\section*{Why does an empty channel in a creeping metal joint shrink exponentially?}

\subsection*{Question}

I am modelling a metal-to-metal joint that is kept under load near room temperature. A long, empty channel of circular cross-section, with radius $a$, runs along the bond interface. The metal around it creeps in a uniaxial test at the rate $A\sigma^n$, and far from the channel it is under a pressure $P$. My notes give the closure rate as
\begin{equation}
-\frac{1}{a}\frac{da}{dt}=\frac{\sqrt3}{2}\,A\left(\frac{\sqrt3\,P}{n}\right)^{n}.
\label{claim}
\end{equation}
Where do the two factors $\sqrt3$ and the division by $n$ come from? Can the result be obtained in two different ways, so that one checks the other? And how large must the ``large body'' be?

\subsection*{Answer}

The formula is right for a von Mises material. One derivation finds the velocity first and then balances forces. The other leaves the velocity field unknown and minimises a functional of the stress. I do both for a cylinder of finite outer radius $b$ and let $b\to\infty$ at the end, which also answers the last question.

\subsubsection*{Model and conventions}

Tension is positive. The axis of the channel is $z$, and the metal fills $a<r<b$. The channel is empty and its wall carries no traction, so $\sigma_r(a)=0$. The outer surface carries the pressure $P$, so $\sigma_r(b)=-P$. The two sides of the interface are fully joined and have the same creep law, so the metal is one homogeneous, isotropic body. Elastic strain, inertia and body forces are left out. There is no axial flow, $v_z=0$, and the fields depend on $r$ alone, with no shear stress in the directions $r,\theta,z$.

With the deviatoric stress $s_{ij}=\sigma_{ij}-\tfrac13\sigma_{kk}\delta_{ij}$ and the equivalent stress $\sigma_e=\sqrt{\tfrac32 s_{ij}s_{ij}}$, the creep law is
\begin{equation}
\dot\varepsilon_{ij}=\frac32\,A\,\sigma_e^{\,n-1}s_{ij},\qquad n>0.
\label{flow}
\end{equation}
In uniaxial tension $\sigma_e=\sigma$ and $s_{11}=\tfrac23\sigma$, which returns $\dot\varepsilon_{11}=A\sigma^n$. The trace of (\ref{flow}) is zero, so the flow keeps its volume. Squaring (\ref{flow}) gives $\dot\varepsilon_e=A\sigma_e^n$ for the equivalent rate $\dot\varepsilon_e=\sqrt{\tfrac23\dot\varepsilon_{ij}\dot\varepsilon_{ij}}$.

I write $k=-(da/dt)/a$ for the closure rate and $q=(a/b)^{2/n}$ for the effect of the finite size.

\subsubsection*{Derivation 1: velocity field and force balance}

\textbf{Velocity.} Constant volume with $v_z=0$ requires $d(rv_r)/dr=0$. At the wall $v_r=da/dt=-ka$, hence
\begin{equation}
v_r=-\frac{ka^2}{r},\qquad
\dot\varepsilon_r=\frac{dv_r}{dr}=\frac{ka^2}{r^2},\qquad
\dot\varepsilon_\theta=\frac{v_r}{r}=-\frac{ka^2}{r^2},\qquad
\dot\varepsilon_z=0.
\end{equation}
The equivalent rate is therefore
\begin{equation}
\dot\varepsilon_e=\sqrt{\frac23\cdot 2}\;\frac{ka^2}{r^2}=\frac{2}{\sqrt3}\,\frac{ka^2}{r^2}.
\label{rate}
\end{equation}

\textbf{Stress difference.} Since $\dot\varepsilon_z=0$, the flow law gives $s_z=0$, that is $\sigma_z=\tfrac12(\sigma_r+\sigma_\theta)$. Then $s_r=-s_\theta=\tfrac12(\sigma_r-\sigma_\theta)$. This is positive because $\dot\varepsilon_r>0$, and
\begin{equation}
\sigma_e=\frac{\sqrt3}{2}\,(\sigma_r-\sigma_\theta).
\end{equation}
Inserting (\ref{rate}) into $\sigma_e=(\dot\varepsilon_e/A)^{1/n}$ yields
\begin{equation}
\sigma_r-\sigma_\theta=\frac{2}{\sqrt3}\left(\frac{2k}{\sqrt3A}\right)^{1/n}\left(\frac ar\right)^{2/n}.
\label{diff}
\end{equation}

\textbf{Force balance.} Radial equilibrium reads $d\sigma_r/dr=-(\sigma_r-\sigma_\theta)/r$. Integrating from the wall to the outer surface gives
\begin{equation}
P=\int_a^b\frac{\sigma_r-\sigma_\theta}{r}\,dr
=\frac{2}{\sqrt3}\left(\frac{2k}{\sqrt3A}\right)^{1/n}a^{2/n}\int_a^b r^{-1-2/n}\,dr .
\end{equation}
The last integral is $\tfrac n2\left(a^{-2/n}-b^{-2/n}\right)=\tfrac n2a^{-2/n}(1-q)$, so
\begin{equation}
P=\frac{n(1-q)}{\sqrt3}\left(\frac{2k}{\sqrt3A}\right)^{1/n}.
\end{equation}
Solving for $k$,
\begin{equation}
k=\frac{\sqrt3}{2}\,A\left(\frac{\sqrt3\,P}{n(1-q)}\right)^{n}.
\label{finite}
\end{equation}
For $b\to\infty$ at fixed $a$ and $n$, $q\to0$ and (\ref{finite}) becomes (\ref{claim}).

This route shows where each factor comes from. In the infinite body the equivalent stress at the wall is $\sqrt3P/n$. The prefactor $\sqrt3/2$ turns the equivalent strain rate at the wall into the relative rate of change of the radius. The division by $n$ comes from the integral: the stress difference falls as $r^{-2/n}$, so for larger $n$ the pressure is carried by a wider region and the wall stress is lower.

\subsubsection*{Derivation 2: minimum of a stress functional}

Now take the stress as the unknown and make no use of the form of $v_r(r)$. Define the potential
\begin{equation}
\psi(\sigma)=\frac{A\,\sigma_e^{\,n+1}}{n+1},\qquad
\dot\varepsilon_{ij}=\frac{\partial\psi}{\partial\sigma_{ij}},
\end{equation}
where the second relation reproduces (\ref{flow}). The equivalent stress is a convex function of the stress components, and $x^{n+1}$ is convex and increasing for $x\ge0$, so $\psi$ is convex.

\textbf{The minimum principle.} Let $\sigma$ be the actual stress and $\sigma^*$ another stress field of the same symmetry that is in equilibrium and meets the same conditions at $a$ and $b$. Convexity gives
\begin{equation}
\psi(\sigma^*)-\psi(\sigma)\ \ge\ \dot\varepsilon_{ij}\,(\sigma^*_{ij}-\sigma_{ij}).
\end{equation}
Integrate this over a slice of unit length. By the principle of virtual power, the right side becomes the power of the traction differences on the surface of the slice. On the wall and on the outer surface these differences vanish. On the two end planes $v_z=0$ and the shear tractions are zero. The right side is thus zero, and the actual stress minimises
\begin{equation}
\Psi=\int_a^b\psi\;2\pi r\,dr .
\end{equation}

\textbf{Reducing the functional.} For principal stresses $\sigma_r,\sigma_\theta,\sigma_z$,
\begin{equation}
\sigma_e^2=\frac34(\sigma_r-\sigma_\theta)^2+\left(\sigma_z-\frac{\sigma_r+\sigma_\theta}{2}\right)^2 .
\end{equation}
Neither equilibrium nor the conditions at $a$ and $b$ restrict $\sigma_z(r)$, so at the minimum the second square is zero. Equilibrium replaces $\sigma_\theta-\sigma_r$ by $r\sigma_r'$, with the prime for $d/dr$. What remains is
\begin{equation}
\Psi=\frac{2\pi A}{n+1}\left(\frac{\sqrt3}{2}\right)^{n+1}J,\qquad
J=\int_a^b r^{\,n+2}\,|\sigma_r'|^{\,n+1}\,dr .
\end{equation}

\textbf{Finding the minimum.} The boundary values fix $P=\left|\int_a^b\sigma_r'\,dr\right|\le\int_a^b|\sigma_r'|\,dr$. Write the last integrand as $\left(r^{(n+2)/(n+1)}|\sigma_r'|\right)\left(r^{-(n+2)/(n+1)}\right)$ and apply H\"older's inequality with the exponents $n+1$ and $(n+1)/n$:
\begin{equation}
P\ \le\ J^{1/(n+1)}\left(\int_a^b r^{-1-2/n}\,dr\right)^{n/(n+1)} .
\end{equation}
With the value $\tfrac n2a^{-2/n}(1-q)$ of the integral,
\begin{equation}
J\ \ge\ a^2P^{n+1}\left(\frac{2}{n(1-q)}\right)^{n}.
\end{equation}
Equality holds when $\sigma_r'$ keeps one sign and is proportional to $r^{-1-2/n}$. The boundary values allow this, with
\begin{equation}
\sigma_r=-P\,\frac{1-(a/r)^{2/n}}{1-q},
\label{stress}
\end{equation}
so the bound is the minimum of $J$.

\textbf{From the minimum to the rate.} Per unit length, the outer pressure does work at the rate $PQ$, where $Q$ is the inward volume flux through the outer surface. The metal keeps its volume, so $Q$ equals the rate at which the channel loses area:
\begin{equation}
Q=-\frac{d(\pi a^2)}{dt}=2\pi a^2k .
\end{equation}
The dissipation per volume is $\sigma_{ij}\dot\varepsilon_{ij}=A\sigma_e^{n+1}=(n+1)\psi$. The power balance is then $PQ=(n+1)\Psi_{\min}$, or
\begin{equation}
2\pi a^2kP=2\pi A\left(\frac{\sqrt3}{2}\right)^{n+1}a^2P^{n+1}\left(\frac{2}{n(1-q)}\right)^{n}.
\end{equation}
Dividing by $2\pi a^2P$ and collecting the powers of 2 gives (\ref{finite}) again, and (\ref{claim}) for $b\to\infty$.

\subsubsection*{Exponential decay, with numbers}

In the infinite body $k$ does not contain $a$. With $P$, $A$ and $n$ constant in time,
\begin{equation}
a(t)=a(0)\,e^{-kt}.
\end{equation}
The radius reaches zero at no finite time in this model.

Take a model metal joint at 300 K with an assumed exponent $n=$ 5 and an assumed creep rate of 10⁻⁵ s$^{-1}$ at a uniaxial stress of 10 MPa, which together fix $A$. Under a pressure of 50 MPa, (\ref{claim}) gives a time constant $1/k$ of 7410 s. The radius falls to a tenth of its initial value after 1.71 × 10⁴ s. Since $k\propto P^n$, doubling the pressure multiplies the rate by 32.

\subsubsection*{How large is ``large''?}

By (\ref{finite}), the finite cylinder closes faster than the infinite body by the factor
\begin{equation}
f=(1-q)^{-n}\ \ge\ 1+n\left(\frac ab\right)^{2/n}.
\end{equation}
It is therefore $n(a/b)^{2/n}$ that has to be small, which for $n>2$ is a stricter demand than a small $a/b$. For the model joint with $a=$ 50 nm and $b=$ 10 $\mu$m, $f$ is 1.90. To bring the excess down to 10 percent at the same $a$, the outer radius must be 1.02 mm.

How strongly does the outer radius needed for a "large" body depend on the creep exponent? The plot shows the excess $f-1$ against $b$ for a channel of fixed radius $a=$ 50 nm and three values of $n$, with a horizontal line at 10 percent. The excess falls more slowly for larger $n$, and each unit step in $n$ moves the crossing with this line outwards by about an order of magnitude.

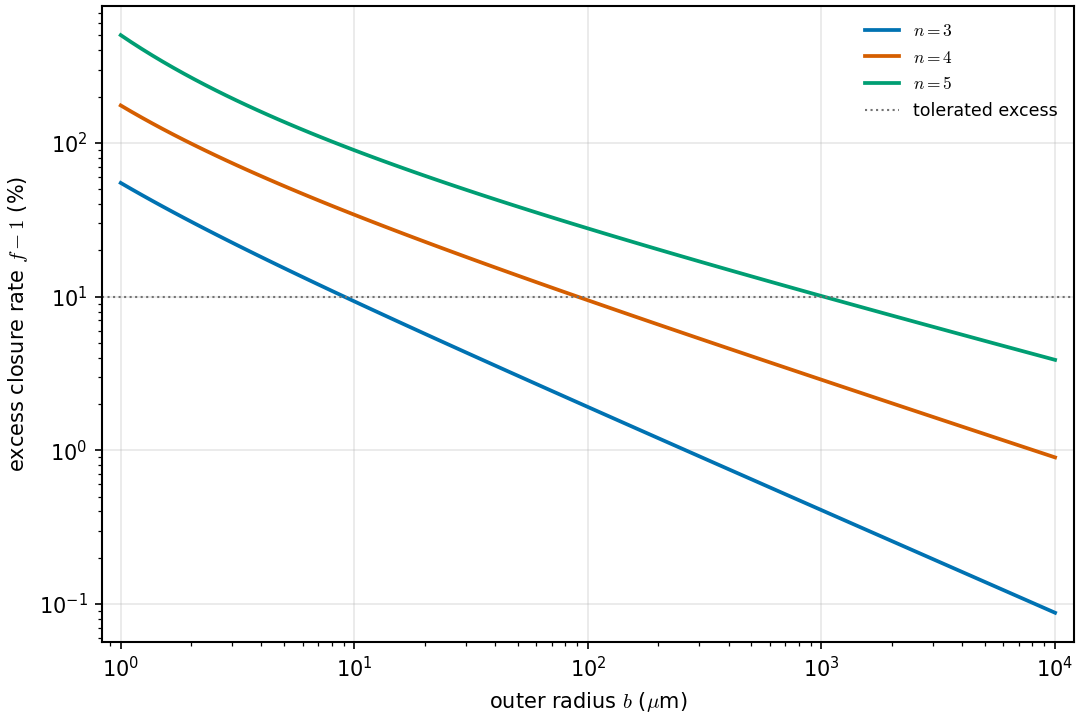

\subsubsection*{What each route assumes}

\textbf{Both routes} use the model stated at the start: the isotropic law (\ref{flow}), a fully joined interface, a traction-free wall, a circular channel, $v_z=0$ and pressure $P$ on the outer surface. The condition $v_z=0$ agrees with pressure $P$ acting on capped ends as well. With $\sigma_z=\tfrac12(\sigma_r+\sigma_\theta)=\sigma_r+\tfrac12r\sigma_r'$, the axial force is
\begin{equation}
\int_a^b\sigma_z\,2\pi r\,dr=\pi\int_a^b\frac{d(r^2\sigma_r)}{dr}\,dr=-\pi b^2P .
\end{equation}

\textbf{Derivation 1} also takes the velocity to be radial, so that constant volume fixes it up to the factor $k$. It then satisfies the flow law and equilibrium at every point. It needs no convexity and no energy argument, and it constructs the solution explicitly.

\textbf{Derivation 2} assumes that a solution of the stated symmetry exists at each instant, and it needs a convex potential from which the strain rates follow. Velocity enters through virtual power and the total flux $Q$, and its dependence on $r$ is not used. The stress profile (\ref{stress}) comes out of the minimisation, whereas in Derivation 1 it follows from the velocity.